\section{Four-beam quadrupole imaging of square contact arrays: limits and scaling}

\subsection{Model and dimensionless groups}

An opaque mask carries square openings of side $w$ on a square lattice of pitch $p$. One opening is centred at the origin, and all lengths are referred to the wafer. The mask is treated as thin: it multiplies the incident field by one in the openings and by zero elsewhere, and it leaves the polarisation unchanged. With the duty ratio $d=w/p$, diffraction order $(m,l)$ has the amplitude $a_m a_l$ relative to the incident wave, where
\begin{equation}
a_0=d,\qquad a_m=\frac{\sin \pi m d}{\pi m}\quad (m\neq0).
\label{eq:amp}
\end{equation}

An aberration-free lens of numerical aperture $\mathrm{NA}$ forms the image, at vacuum wavelength $\lambda$, in a homogeneous lossless medium of index $n>\mathrm{NA}$. The distance from best focus is $z$. The pupil coordinate $\boldsymbol\sigma$ is the transverse wave vector in units of $2\pi\mathrm{NA}/\lambda$, and the lens passes $|\boldsymbol\sigma|<1$ with uniform weight. The source consists of four equally strong poles centred at $(\pm s_0,\pm s_0)$. Each pole is a uniform disc of radius $\rho$ made of mutually incoherent points, over which the intensity is averaged. A source point $\boldsymbol\sigma$ sends order $(m,l)$ to
\begin{equation}
\boldsymbol\sigma+2s\,(m,l),\qquad s=\frac{\lambda}{2p\,\mathrm{NA}}=\frac{1}{2K},\qquad K=\frac{p\,\mathrm{NA}}{\lambda}.
\label{eq:orders}
\end{equation}

The index enters through the wavelength in the medium, $\lambda/n$, and the aperture sine, $\mathrm{NA}/n$. The four lengths $\lambda/n$, $p$, $w$ and $z$ form three ratios. Together with $\mathrm{NA}/n$, $\rho$ and $s_0$, six pure numbers therefore fix the image as a function of $x/p$ and $y/p$. We choose them as $K$, $d$, $\rho$, the detuning $\Delta=s-s_0$, and an angle $\theta$ and a reduced defocus $\zeta$ defined by
\begin{equation}
\sin\theta=\frac{\lambda}{\sqrt2\,np},\qquad
\zeta=\frac{z}{z_\rho},\qquad
z_\rho=\frac{np\cos\theta}{2\pi\rho\,\mathrm{NA}}.
\label{eq:groups}
\end{equation}

\subsection{The tuned four-beam image}

Begin with point poles and a scalar field. Orders $(0,0)$ and $(1,0)$ have equal pupil radii when $\sigma_x^2=(\sigma_x+2s)^2$, that is, when $\sigma_x=-s$. The same argument holds along $y$, so the tuned poles have
\begin{equation}
|\sigma_x|=|\sigma_y|=s_0=\frac{\lambda}{2p\,\mathrm{NA}},\qquad \Delta=0 .
\end{equation}
The pole at $(-s,-s)$ sends orders $(0,0)$, $(1,0)$, $(0,1)$ and $(1,1)$ to the four points $(\pm s,\pm s)$. They share the radius $R=\sqrt2\,s$, travel at the angle $\theta$ to the axis, and acquire the same phase $2\pi nz\cos\theta/\lambda$. Suppose that the pupil passes these four orders and no others. With $X=2\pi x/p$ and $Y=2\pi y/p$, the field is, up to a common phase factor,
\begin{equation}
E=(a_0+a_1e^{iX})(a_0+a_1e^{iY}).
\end{equation}
The other three poles reverse the sign of $X$, of $Y$ or of both, which leaves $|E|^2$ unchanged. The image is thus
\begin{equation}
I=I_0(1+C\cos X)(1+C\cos Y),\qquad
I_0=(a_0^2+a_1^2)^2,\qquad C=\frac{2a_0a_1}{a_0^2+a_1^2}.
\label{eq:scalar}
\end{equation}
It is independent of $z$. Any added pupil phase that depends on radius alone, such as spherical aberration, is also common to the four orders and drops out. For equal order amplitudes, $a_1=a_0$, we have $C=1$ and
\begin{equation}
I=16a_0^4\cos^2\frac{\pi x}{p}\,\cos^2\frac{\pi y}{p}.
\label{eq:ideal}
\end{equation}

We measure image quality by the contrast along a row of contacts,
\begin{equation}
V=\frac{I(0,0)-I(p/2,0)}{I(0,0)+I(p/2,0)},
\end{equation}
which equals $C$ for Eq.~\eqref{eq:scalar}.

\subsection{Pitch: the four-beam window}

The four orders pass when $R<1$. The next eight lie at $(\pm3s,\pm s)$ and $(\pm s,\pm3s)$, at radius $\sqrt5\,R$, and are blocked when $\sqrt5\,R>1$. Equation~\eqref{eq:scalar} therefore holds for
\begin{equation}
p_{\min}<p<\sqrt5\,p_{\min},\qquad p_{\min}=\frac{\lambda}{\sqrt2\,\mathrm{NA}},
\label{eq:window}
\end{equation}
or $1/\sqrt2<K<\sqrt{10}/2$. Moving the source cannot lower this limit. Any three points of a square lattice include a pair at least one cell diagonal apart, and for $p<p_{\min}$ that diagonal, $2\sqrt2\,s$, exceeds the pupil diameter. No source point then passes more than two orders. An axial source point needs $2s<1$, or $K>1$, to pass any first order, so the diagonal poles lower the pitch limit by a factor $\sqrt2$ relative to axial illumination.

Above the window, the eight outer orders enter at an angle $\theta'$ with $\sin\theta'=\sqrt5\sin\theta$. Their phase relative to the inner four advances by $2\pi$ over the distance
\begin{equation}
z_B=\frac{\lambda}{n(\cos\theta-\cos\theta')}
=\frac{np^2}{\lambda}\left[1-\frac32\sin^2\theta+O(\sin^4\theta)\right],
\end{equation}
where we used $\cos\theta-\cos\theta'=2\sin^2\theta+3\sin^4\theta+\dots$. The next orders, at $(\pm3s,\pm3s)$, have radius $3R$ and are blocked for $p<3p_{\min}$. For $\sqrt5\,p_{\min}<p<3p_{\min}$ the image thus depends on focus, on the scale $z_B$.

For poles of finite radius, every source point passes the same four orders when $R+\rho\le1$ and $\sqrt5\,R-\rho\ge1$. Since $R=p_{\min}/p$, the window shrinks to
\begin{equation}
\frac{p_{\min}}{1-\rho}\le p\le\frac{\sqrt5\,p_{\min}}{1+\rho},
\label{eq:finitewindow}
\end{equation}
and it closes at $\rho=(3-\sqrt5)/2$.

Between $p_{\min}$ and $p_{\min}/(1-\rho)$ the pupil edge clips the orders. For $\rho\ll1$ we treat that edge as straight across each disc. The source points that pass all four orders then lie in a square of half-side $1-R$ centred on the pole. With $h=(1-p_{\min}/p)/\rho$, the fraction of the pole inside this square is
\begin{equation}
F=\begin{cases}
4h^2/\pi, & 0\le h\le 1/\sqrt2,\\[4pt]
1-\dfrac4\pi\left(\arccos h-h\sqrt{1-h^2}\right), & 1/\sqrt2\le h\le1 .
\end{cases}
\end{equation}
The first line is the area ratio of square to disc, and the second removes four circular segments from the disc. The four-beam fraction starts as $(p-p_{\min})^2$ and saturates as $1-F\simeq(16\sqrt2/3\pi)(1-h)^{3/2}$. The onset of four-beam imaging is therefore spread over a relative pitch interval of about $\rho$.

\subsection{Opening size: contrast against intensity}

By Eq.~\eqref{eq:amp}, the amplitude ratio is $r=a_1/a_0=\sin(\pi d)/(\pi d)$, and $1-C=(1-r)^2/(1+r^2)$. For small openings $r\simeq1-\pi^2d^2/6$, so
\begin{equation}
C=1-\frac{\pi^4d^4}{72}+O(d^6),\qquad
I(0,0)=(a_0+a_1)^4=16d^4\left[1-\frac{\pi^2d^2}{3}+O(d^4)\right].
\label{eq:smalld}
\end{equation}
Because $r<1$ for every finite opening, this mask reaches the equal-amplitude image \eqref{eq:ideal} as the limit $d\to0$. The contrast deficit and the peak intensity both scale as $d^4$, so halving the deficit halves the peak intensity in this regime.

For nearly touching openings, put $t=1-d\ll1$. Then $r=t+t^2+O(t^3)$ and
\begin{equation}
C=2t\left[1+t+O(t^2)\right].
\end{equation}
The contrast vanishes linearly with the width of the opaque bars.

\subsection{Obliquity: the vector image}

Now let the source be unpolarised, and let $I$ be the squared modulus of the electric field. The lens is taken to preserve the field component normal to the meridional plane of each order and to rotate the other component with the ray. Unpolarised light is an equal incoherent mixture of two linear states along the lattice diagonals.

For either state, with unit vector $\mathbf e$, the two orders on the pupil diagonal perpendicular to $\mathbf e$ keep the field direction $\mathbf e$. The other two have the directions $\mathbf e\cos\theta\mp\hat{\mathbf z}\sin\theta$. The scalar product is $\cos\theta$ for every pair of adjacent orders. For the two opposite pairs it is $1$ and $\cos2\theta$. These two values exchange places for the other state, so their mean is $\cos^2\theta$.

In Eq.~\eqref{eq:scalar}, adjacent pairs produce the terms in $\cos X$ and $\cos Y$, and opposite pairs produce the term in $\cos X\cos Y$. The image therefore remains a product and remains independent of focus:
\begin{equation}
I=I_0(1+c\cos X)(1+c\cos Y),\qquad V=c=C\cos\theta .
\label{eq:vector}
\end{equation}
With $\eta=\sqrt2\,np/\lambda-1$, the two limits of the obliquity factor are
\begin{equation}
\cos\theta\simeq
\begin{cases}
1-\dfrac{\lambda^2}{4n^2p^2}, & np\gg\lambda,\\[8pt]
\sqrt{2\eta}\,\left(1-\tfrac34\eta\right), & \eta\ll1 .
\end{cases}
\label{eq:oblique}
\end{equation}
The first limit recovers the scalar result. We place the crossover at $\theta=\pi/4$, which is $p=\lambda/n$. Inside the window \eqref{eq:window}, $\cos\theta>(1-\mathrm{NA}^2/n^2)^{1/2}$, so the second limit requires $\mathrm{NA}$ close to $n$.

The mask and the obliquity reduce the contrast by equal factors when $C=\cos\theta$. Solving this quadratic for $r<1$ gives the crossover duty ratio $d_\times$:
\begin{equation}
\frac{\sin\pi d_\times}{\pi d_\times}=\frac{1-\sin\theta}{\cos\theta},\qquad
d_\times\simeq\frac{\sqrt{6\theta}}{\pi}\quad(\theta\ll1).
\label{eq:dcross}
\end{equation}
For $d<d_\times$ the obliquity causes the larger loss.

\subsection{Defocus: the effect of pole size}

Take tuned poles within the window \eqref{eq:finitewindow}. As a further premise, we keep the amplitudes and polarisation factors at their values for the pole centre and let the phases vary across the pole. The central orders have transverse direction cosines $\mathbf b=(\pm b,\pm b)$, with $b=\lambda/(2np)$. A displaced source point adds the same vector $\mathbf u$ to all four, where $|\mathbf u|\le\epsilon=\rho\,\mathrm{NA}/n$. For $\epsilon\ll\cos^2\theta$,
\begin{equation}
\sqrt{1-|\mathbf b+\mathbf u|^2}=\cos\theta-\frac{\mathbf b\cdot\mathbf u}{\cos\theta}
-\frac{|\mathbf u|^2}{2\cos\theta}-\frac{(\mathbf b\cdot\mathbf u)^2}{2\cos^3\theta}+\dots
\end{equation}
Multiplication by $2\pi nz/\lambda$ gives the defocus phase. The linear term translates the image of this source point by $z\mathbf u/\cos\theta$. The part of the quadratic terms that differs between orders is $\pm b^2u_xu_y/\cos^3\theta$, and its phase is bounded by $\chi|\zeta|$, where
\begin{equation}
\chi=\frac{b\,\epsilon}{4\cos^2\theta}.
\end{equation}
We work at $\chi|\zeta|\ll1$ and retain the translation.

The image is then Eq.~\eqref{eq:vector} averaged over a disc of radius $|z|\epsilon/\cos\theta=p|\zeta|/2\pi$, which identifies $z_\rho$ as the focal scale. The disc average multiplies the axial harmonics by $g(\zeta)=2J_1(\zeta)/\zeta$, with $J_1$ the Bessel function. The diagonal harmonics have a frequency $\sqrt2$ times higher and are multiplied by $g(\sqrt2\,\zeta)$. Writing $g_1=g(\zeta)$ and $g_2=g(\sqrt2\,\zeta)$, we obtain
\begin{equation}
\frac{I}{I_0}=1+cg_1(\cos X+\cos Y)+c^2g_2\cos X\cos Y,\qquad
V=\frac{cg_1+c^2g_2}{1+cg_1}.
\label{eq:focus}
\end{equation}

For small defocus, $g=1-\zeta^2/8+\zeta^4/192-\dots$ and $g_2-g_1^2\simeq-\zeta^4/192$, so
\begin{equation}
\frac Vc=1-\frac{\zeta^2}{8}+\frac{\zeta^4}{192(1+c)}+O(\zeta^6).
\label{eq:smallz}
\end{equation}
The leading relative loss is independent of the opening size. For $1\ll\zeta\ll1/\chi$, the asymptotic form of $J_1$ gives
\begin{equation}
g(\zeta)\simeq\sqrt{\frac8\pi}\,\zeta^{-3/2}
\left[\cos\left(\zeta-\frac{3\pi}{4}\right)-\frac{3}{8\zeta}\sin\left(\zeta-\frac{3\pi}{4}\right)\right].
\end{equation}
Here $V\simeq cg_1+c^2g_2$ oscillates in sign within an envelope that falls as $z^{-3/2}$. The two regimes are separated by the first zero of $V$, where $g_1+cg_2=0$.

The poles fill a fraction $f=4\rho^2$ of the pupil, so
\begin{equation}
z_\rho=\frac{\sqrt{n^2p^2-\lambda^2/2}}{\pi\,\mathrm{NA}\sqrt f}.
\label{eq:trade}
\end{equation}
At fixed source power per unit pupil area, doubling the focal range costs a factor of four in light. Focus independence is recovered as $f\to0$.

\subsection{Detuning}

Let the poles be tuned to a pitch $p_0$ while the array has pitch $p$, so that $\Delta=s_0(p_0/p-1)$. The four inner orders pass if $\sqrt2(s+|\Delta|)+\rho\le1$, and we require the outer orders to remain blocked. The pole centres are displaced from their tuned positions by $(\pm\Delta,\pm\Delta)$. Measured from those positions, $|\mathbf u|\le\epsilon_\Delta=(\rho+\sqrt2\,|\Delta|)\,\mathrm{NA}/n$. We keep the amplitudes and polarisation factors at their tuned values and take $\epsilon_\Delta\ll\cos^2\theta$. We also require the bound on the quadratic phase, now $\pi n|z|b^2\epsilon_\Delta^2/(\lambda\cos^3\theta)$, to be much less than one. Under these premises, averaging over the four signs leaves Eq.~\eqref{eq:focus} intact, with
\begin{equation}
g_1=g(\zeta)\cos\zeta_\Delta,\qquad g_2=g(\sqrt2\,\zeta)\cos^2\zeta_\Delta,\qquad
\zeta_\Delta=\frac{2\pi z\,\Delta\,\mathrm{NA}}{np\cos\theta}=\frac{\Delta}{\rho}\,\zeta .
\end{equation}
At small defocus,
\begin{equation}
\frac Vc\simeq1-\frac{\zeta^2}{8}\left(1+\frac{4\Delta^2}{\rho^2}\right).
\end{equation}
Pole size controls the loss for $|\Delta|<\rho/2$ and detuning controls it for $|\Delta|>\rho/2$. The crossover pitches are $p_0/(1\pm\rho/2s_0)$. In the limit of point poles, still with $\epsilon_\Delta\ll\cos^2\theta$, we have $g_2=g_1^2$ and $V=c\cos\zeta_\Delta$, so the contrast reverses at $|\zeta_\Delta|=\pi/2$.

\subsection{Numbers for a KrF contact array}

Take $\lambda=$ 248 nm, $\mathrm{NA}=$ 0.80, $n=$ 1 and $p=$ 240 nm. The model has an assumed opening $w=$ 120 nm and an assumed pole radius $\rho=$ 0.08.

Then $K=$ 0.774, and the tuned poles lie at $s_0=$ 0.646, at radius $R=$ 0.913. The point-pole window runs from 219 to 490 nm, and the finite poles narrow it to the range from 238 to 454 nm. The array lies inside this range. The largest unclipped pole radius at this pitch is $1-R=$ 0.0867, and the assumed poles fill 2.56 per cent of the pupil.

The duty ratio $d=$ 0.50 gives $C=$ 0.906, against 0.915 from the leading terms of Eq.~\eqref{eq:smalld}. The orders travel at 46.9 degrees to the axis, on the oblique side of the crossover, and $\cos\theta=$ 0.683, against 0.733 from the small-angle line of Eq.~\eqref{eq:oblique}. The contrast in focus is $c=$ 0.619. Equation~\eqref{eq:dcross} puts the crossover opening at 163 nm, so obliquity costs more contrast here than the unequal order amplitudes do.

The focal scale is $z_\rho=$ 407 nm, with $\chi=$ 0.0177. By Eq.~\eqref{eq:focus}, the contrast falls by 10 per cent of its value in focus at $|z|=$ 368 nm; the quadratic term of Eq.~\eqref{eq:smallz} gives 364 nm. The contrast first vanishes at $|z|=$ 1.42 $\mu$m, where $\chi|\zeta|=$ 0.062.

With the poles held fixed, detuning overtakes pole size at a pitch of 256 nm. On the short-pitch side, clipping begins at 239.1 nm, before the crossover at 226 nm is reached. Retuning the poles to each pitch, at fixed $d$ and $\rho$, gives the following values.

\begin{center}
\begin{tabular}{cccccc}
\hline
$p$ (nm) & $K$ & $s_0$ & $\cos\theta$ & $c$ & $z_\rho$ (nm)\\
\hline
240 & 0.774 & 0.646 & 0.683 & 0.619 & 407\\
280 & 0.903 & 0.554 & 0.780 & 0.706 & 543\\
340 & 1.10 & 0.456 & 0.857 & 0.776 & 724\\
440 & 1.42 & 0.352 & 0.917 & 0.831 & 1004\\
\hline
\end{tabular}
\end{center}

Raising $n$ at fixed $\lambda$, $\mathrm{NA}$ and $p$ leaves the pole positions and the pitch window unchanged, while Eqs.~\eqref{eq:vector} and \eqref{eq:trade} show that the contrast and the focal scale both increase. In a model image medium of assumed index 1.7, the array of pitch 240 nm has $c=$ 0.818 and $z_\rho=$ 916 nm.

The first zero of the contrast moves from 1.42 to 2.85 $\mu$m when the pole radius is halved from 0.08 to 0.04 at $n=$ 1, while the value in focus stays at the point-pole level. The figure plots $V$ from Eq.~\eqref{eq:focus} against defocus for tuned poles, with $\lambda=$ 248 nm, $\mathrm{NA}=$ 0.80, $p=$ 240 nm and $w=$ 120 nm held fixed. Raising the index to 1.7 at $\rho=$ 0.08 extends the focal range by a similar factor without shrinking the poles, and it also lifts the contrast in focus.

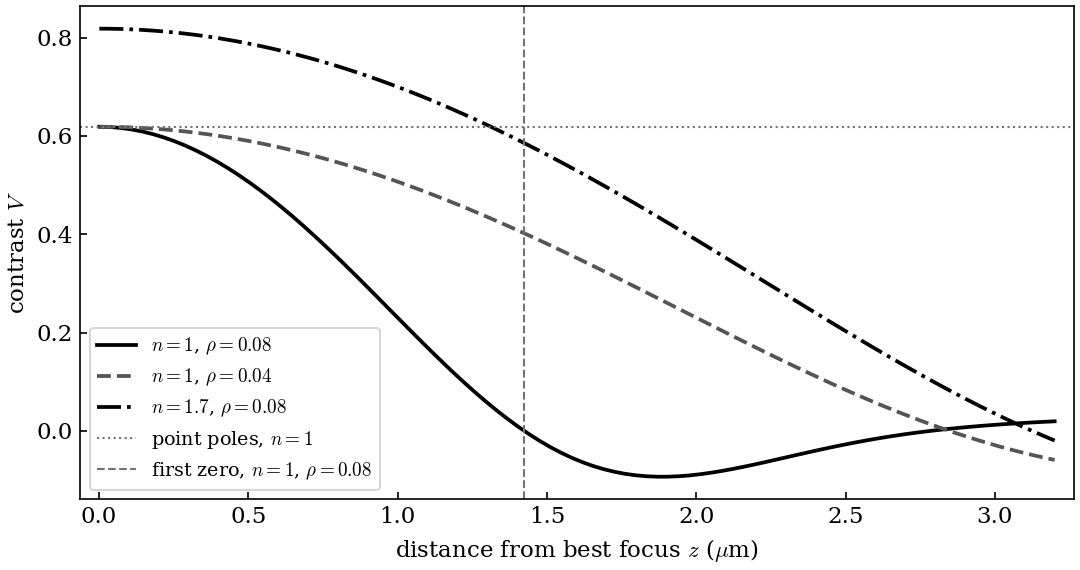

